# Temperature jump at an interface in a periodic box

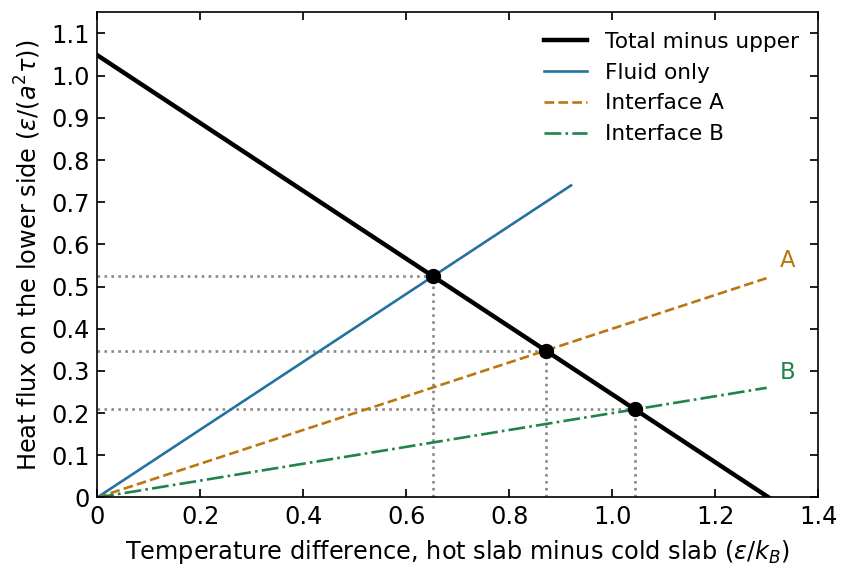

## Exercise

In a periodic simulation box, velocity swaps carry energy from a cold slab to a hot slab. The heat returns along two paths, one on each side of the hot slab. The upper path is always plain fluid. The lower path is either the same fluid or that fluid with a thin interface in series; the coloured lines give the response of this whole path. The black line is the total heat flux minus the part taken by the upper path.

The fluid's resistance comes from a molecular dynamics run with 400 soft, repulsive atoms. Interfaces A and B are assumed resistances, not simulated materials. Take all resistances as constant and the total heat flux as fixed.

1. Estimate the temperature jump across interface B itself.
2. Find the resistance of interface B. By what factor would it be wrong if half the total flux were assumed to cross it?
3. How large can the jump become at this total flux, however resistive the interface?

## Solution

**1.** The steady state with B is the black dot on the green line. Follow its dotted horizontal to the left until it meets the blue line, at about 0.26. This is the temperature difference that the fluid in the lower path needs to carry the same flux. The rest of the way to the dot, at about 1.04, is the drop at the interface:

$$\delta T \approx 1.04-0.26=0.78\ \varepsilon/k_B .$$

**2.** The flux through B is the height of its dot, about 0.21, so

$$R_B=\frac{\delta T}{J_{\rm low}}\approx\frac{0.78}{0.21}\approx3.7\ a^2\tau/k_B .$$

Half the total flux is the height of the dot on the blue line, about 0.52. Using it would give $0.78/0.52=1.5$, too small by a factor of about 2.5. The swaps fix only the sum of the two fluxes, and the interface sends most of the heat the other way.

**3.** Compare the positions of the dots. Adding B moves the slab-to-slab difference from 0.65 to 1.04, a rise of 0.39. The jump is twice that, and this holds for any interface here. Heat diverted to the upper path raises the difference between the slabs. The lower fluid loses the same flux, so its own drop shrinks by an equal amount. The interface must supply both changes:

$$\delta T=2\,(\Delta T-\Delta T_0),$$

where $\Delta T$ and $\Delta T_0$ are the slab-to-slab differences with and without the interface.

A perfectly insulating interface would lie along the horizontal axis, which the black line meets at about 1.30. Hence

$$\delta T_{\max}\approx2\,(1.30-0.65)=1.30\ \varepsilon/k_B .$$

The entire slab-to-slab difference then falls across the interface. So large a difference strains the assumption of constant resistances, so this limit belongs to the linear model rather than to a real fluid.